# Negative ions and the growing film: what the cosine emission law contributes to the etching distance

## Problem

A disc target of lead zirconate titanate, Pb(Zr$_x$Ti$_{1-x}$)O$_3$, has radius $a$ and faces a parallel, coaxial substrate at distance $d$. The premises are:

- Positive ions strike the target with uniform flux $J$ (ions per area and time).
- Each ion releases $Y_t$ neutral atoms, counted over all elements, and $Y_n$ negative ions.
- The negative ions travel along the target normal. Each one removes $Y_f$ atoms from the film, net of any ion that stays in it.
- No particle is scattered in the gas, and every neutral atom that arrives sticks.

"Net etched" means that the total number of atoms in the film at the substrate centre falls with time. Throughout,

$$q=\frac{Y_nY_f}{Y_t}.$$

1. Derive the distance $d_0$ beyond which the centre is net etched if the neutrals leave by the cosine law. (4 marks)
2. Show where the cosine law enters, and replace it by a power law $\cos^n\theta$. (4 marks)
3. Derive the first correction to $d_0$ when each element has its own exponent close to 1. (5 marks)
4. Derive the next order, as a measure of what the first correction leaves out. (4 marks)
5. Evaluate the correction for the model target specified in part 5. (3 marks)

## Solution

### Part 1. The cosine result

Let $p(\theta)$ be the probability per solid angle that a neutral leaves at angle $\theta$ to the normal. For cosine emission $p=\cos\theta/\pi$.

A target ring of radius $\rho$ and width $d\rho$ lies at distance $r=\sqrt{\rho^2+d^2}$ from the substrate centre. The surfaces are parallel, so the emission angle equals the arrival angle, and $\cos\theta=d/r$. A small substrate area $S$ subtends the solid angle $S\cos\theta/r^2$. The flux of neutrals at the centre is therefore

$$\Gamma=JY_t\int_0^a p(\theta)\,\frac{\cos\theta}{r^2}\,2\pi\rho\,d\rho .$$

With the cosine law this becomes

$$\Gamma=JY_t\int_0^a\frac{2\rho\,d^2}{(\rho^2+d^2)^2}\,d\rho=JY_t\,\frac{a^2}{a^2+d^2}.$$

The collimated negative ions arrive with flux $JY_n$ at every $d$ and remove $JY_nY_f$ atoms per area and time. Net etching requires

$$Y_nY_f>Y_t\,\frac{a^2}{a^2+d^2}.$$

For $0<q<1$ this gives

$$d>d_0=a\left(\frac{Y_t}{Y_nY_f}-1\right)^{1/2}=a\sqrt{\frac{1-q}{q}} .$$

For $q\ge1$ the inequality holds at every $d>0$, and there is no threshold. The remaining parts take $0<q<1$.

*Marks: 2 for the flux integral, 1 for the balance, 1 for the condition on $q$.*

### Part 2. Where the assumption enters

The removal term $JY_nY_f$ does not contain $p(\theta)$. The cosine law thus enters through the arrival of neutrals alone, as the factor $p(\theta)$ in the integral for $\Gamma$.

Replace it by the normalised power law

$$p_n(\theta)=\frac{n+1}{2\pi}\cos^n\theta,\qquad n>0,$$

whose integral over the forward hemisphere is 1. The case $n=1$ is the cosine law. A larger $n$ concentrates the emission about the normal.

Take $v=\cos\theta=d/r$ as the variable. Since $\rho\,d\rho=r\,dr$ and $dr/r=-dv/v$,

$$\frac{\Gamma}{JY_t}=\int_u^1(n+1)v^n\,dv=1-u^{n+1},\qquad u=\frac{d}{\sqrt{a^2+d^2}} .$$

For $n=1$ this returns $1-u^2=a^2/(a^2+d^2)$, as in part 1.

The threshold satisfies $1-u^{n+1}=q$. Solving for $u$, and then for $d$ from $d^2/a^2=1/(u^{-2}-1)$, gives

$$d_n=a\left[(1-q)^{-2/(n+1)}-1\right]^{-1/2}.$$

*Marks: 1 for locating the assumption, 1 for the normalisation, 1 for the integral, 1 for $d_n$.*

### Part 3. The first correction

Let element $s$ make up a fraction $w_s$ of the emitted neutrals and have exponent $n_s=1+\varepsilon_s$. The arrival fraction is then

$$G(d)=\sum_s w_s\left(1-u^{2+\varepsilon_s}\right),\qquad \sum_s w_s=1 .$$

Each bracket falls steadily from 1 to 0 as $d$ runs from 0 to infinity, so $G=q$ has a single solution.

**Change of arrival at fixed distance.** To first order in the offsets,

$$\delta G=-u^2\ln u\;\bar\varepsilon,\qquad \bar\varepsilon=\sum_s w_s\varepsilon_s .$$

At the old threshold $u^2=1-q$, hence

$$\delta G=-\tfrac12(1-q)\ln(1-q)\,\bar\varepsilon .$$

**Slope of the cosine arrival.** From $G_0=a^2/(a^2+d^2)$,

$$d\,\frac{dG_0}{dd}=-\frac{2a^2d^2}{(a^2+d^2)^2}=-2q(1-q)\quad\text{at } d=d_0 .$$

**Shift of the threshold.** The sum $\delta G+(dG_0/dd)\,\delta d$ must vanish. Therefore

$$\boxed{\frac{\delta d}{d_0}=C\,\bar\varepsilon,\qquad C=-\frac{\ln(1-q)}{4q}}$$

Since $\ln(1-q)<0$, $C$ is positive. A positive mean offset moves the threshold outward, because more neutrals reach the centre. A negative one moves it inward.

The series

$$C=\frac14\left(1+\frac q2+\frac{q^2}{3}+\dots\right)$$

has positive coefficients. Hence $C$ tends to $1/4$ for small $q$ and grows with $q$.

The first correction depends on the elements through the weighted mean $\bar\varepsilon$. For neutrals emitted in the proportions of the target formula, the weights are $1/5$ for Pb, $x/5$ for Zr, $(1-x)/5$ for Ti and $3/5$ for O. An equal offset for oxygen therefore counts three times as much as one for lead.

*Marks: 2 for $\delta G$, 1 for the slope, 1 for $C$, 1 for the sign.*

### Part 4. The next order

**Common exponent.** First give all elements the exponent $1+\bar\varepsilon$. Put $L=-\ln(1-q)=4qC$ and $s=2L/(2+\bar\varepsilon)$. The result of part 2 reads

$$\ln\frac{d}{a}=-\tfrac12\ln\left(e^s-1\right),\qquad s=L\left(1-\frac{\bar\varepsilon}{2}+\frac{\bar\varepsilon^2}{4}-\dots\right).$$

At $s=L$ the first and second derivatives of the logarithm with respect to $s$ are $-1/(2q)$ and $(1-q)/(2q^2)$. Inserting the series for $s$ gives

$$\ln\frac{d}{d_0}=C\bar\varepsilon+\left[(1-q)C^2-\frac C2\right]\bar\varepsilon^2+\dots$$

Taking the exponential adds $C^2\bar\varepsilon^2/2$ to the second-order term.

**Spread of the exponents.** Let $V=\sum_s w_s(\varepsilon_s-\bar\varepsilon)^2$. To second order,

$$\sum_s w_su^{2+\varepsilon_s}=u^{2+\bar\varepsilon}\left(1+\tfrac12V\ln^2u\right).$$

The spread lowers the arrival fraction by $\tfrac12Vu^2\ln^2u$. At the threshold $\ln u=-L/2=-2qC$, so the reduction is $2(1-q)q^2C^2V$. Division by $2q(1-q)$ turns it into an inward relative shift $qC^2V$.

**Sum.**

$$\frac{d}{d_0}=1+C\bar\varepsilon+\left[\left(\tfrac32-q\right)C^2-\frac C2\right]\bar\varepsilon^2-qC^2V+\dots$$

*Marks: 2 for the common exponent, 1 for the spread, 1 for the sum.*

### Part 5. Size in the model target

The target radius is 50 mm and the composition is $x=$ 0.5. The yields are assumed parameters of the model: $Y_t=$ 2, $Y_n=$ 0.2 and $Y_f=$ 2. The neutrals are assumed to leave in the proportions of the target formula, with the assumed exponents below. The results belong to this model.

| Element | Fraction $w_s$ | Assumed exponent $n_s$ | Contribution $w_s\varepsilon_s$ |
|---|---:|---:|---:|
| Pb | 0.20 | 1.4 | 0.080 |
| Zr | 0.10 | 1.1 | 0.010 |
| Ti | 0.10 | 1.2 | 0.020 |
| O | 0.60 | 1.2 | 0.120 |

The last column adds up to $\bar\varepsilon=$ 0.230. Oxygen gives the largest contribution, although lead has the largest exponent.

The yields give $q=$ 0.200 and $C=$ 0.2789. The first correction is

$$\frac{\delta d}{d_0}=C\bar\varepsilon,$$

which amounts to 6.42 percent of $d_0$, or 6.42 mm outward. The fourth row of the next table comes from a numerical solution of $G(d)=q$ with all four exponents.

| Treatment | Threshold distance (mm) |
|---|---:|
| Cosine law | 100.00 |
| With the first correction | 106.42 |
| With the second order as well | 106.20 |
| Full balance $G(d)=q$ | 106.21 |

The first correction differs from the full shift by 3.2 percent of that shift.

How far does the first correction hold as the emission law departs from the cosine? The plot compares it with the full threshold shift from part 2 when all elements share the exponent $1+\bar\varepsilon$, with $q=$ 0.200 held fixed. The straight line touches the full curve at $\bar\varepsilon=0$ and lies above it on both sides, so the first correction overstates an outward shift and understates an inward one.

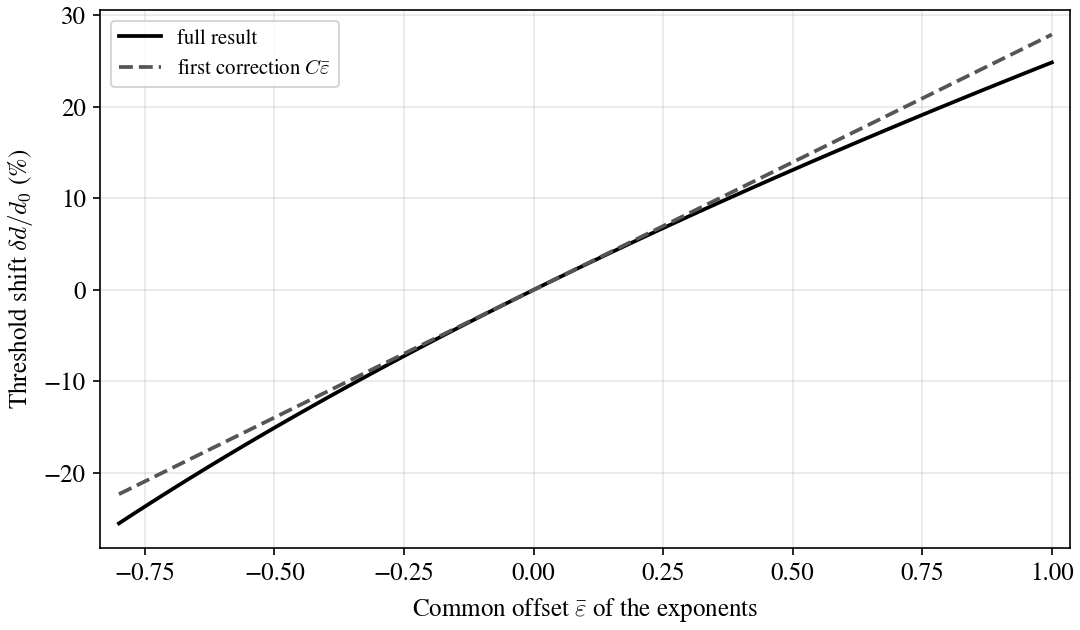

**Consequence for a substrate at $d_0$.** The cosine law predicts zero net growth there. With the four exponents, the centre gains 0.0405 atoms per area for each positive ion that strikes an equal area of the target. Between $d_0$ and the threshold of the full balance, the cosine law predicts etching where the model film grows.

**Permitted offset.** If the first correction is to stay within 5 percent of $d_0$, the mean offset must satisfy

$$|\bar\varepsilon|\le\frac{\text{tolerance}}{C}.$$

The limit is 0.179. The model's mean offset exceeds it, so the cosine result does not meet this tolerance here.

*Marks: 1 for $\bar\varepsilon$, 1 for the shift, 1 for the comparison with the tolerance.*